An eight-band Kane Hamiltonian for a semiconductor with a 0.896 eV gap is evaluated at one wave vector near Γ. As a thought experiment, the electron starts in the p-like basis state X, spin up, which is not an eigenstate, and evolves under that fixed matrix. S is the s-like conduction state; Y and Z are the other p-like states.

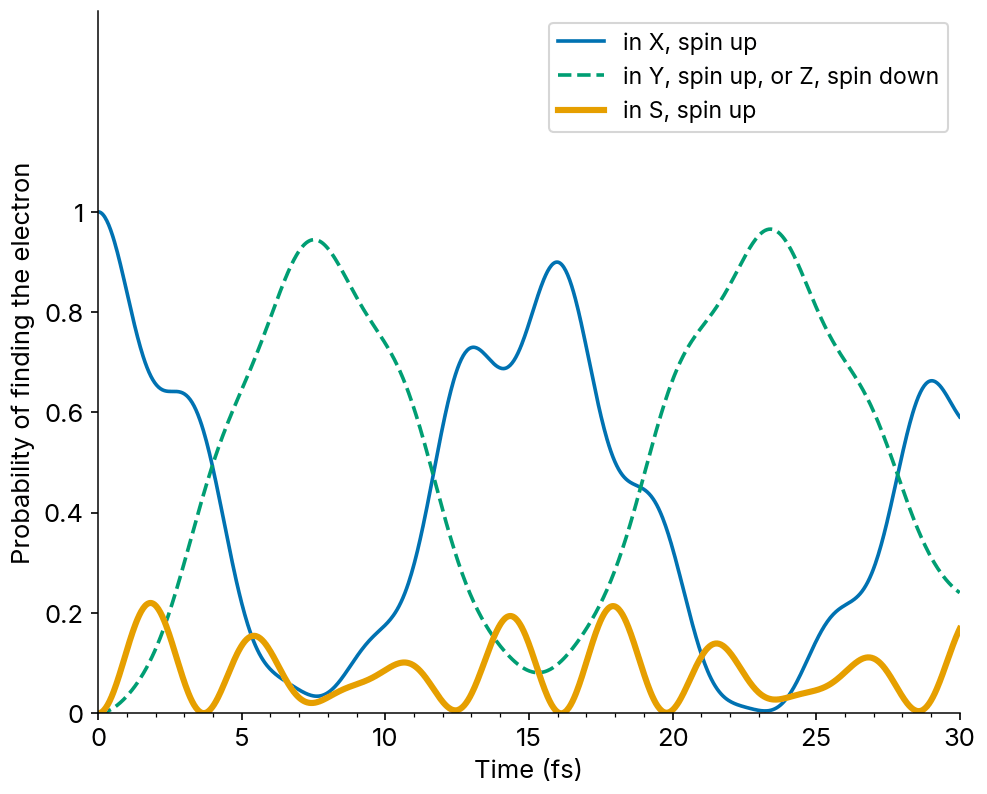

Compare the orange and dashed teal curves during the first 2 fs, then compare their highest peaks. Which structure of the Hamiltonian accounts for both comparisons?

**A.** X couples more weakly to S than to Y and Z; all four states lie close in energy.

**B.** X couples equally strongly to S, Y and Z; only S lies far away in energy.

**C.** X couples more strongly to S than to Y and Z; all four states lie close in energy.

**D.** X couples more strongly to S than to Y and Z; only S lies far away in energy.

**Answer: D.** At the start, each probability grows as $|V|^2t^2/\hbar^2$, where $V$ is the matrix element with X, so the order of the curves there ranks the couplings. How much can be transferred also depends on the difference $\Delta$ between diagonal energies. For X and S alone,

$$p_{\max}=\frac{4|V|^2}{\Delta^2+4|V|^2}.$$

With $|V|=0.26$ eV and $\Delta=0.99$ eV, this gives 0.22; check it against the first orange peak. The spin-orbit elements to Y and Z are only 0.096 eV, but they join diagonal energies within about 0.01 eV of each other, so a slow transfer can go nearly to completion.

**Why the others fail**

- **A:** The weaker coupling would start orange below teal.
- **B:** Teal adds two probabilities, so equal couplings would make it start twice as high as orange.
- **C:** The initial order would be right, but without the energy offset the strong coupling would carry most of the electron into S on the first swing.

Time and hardware: a run of the calculation behind this took 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
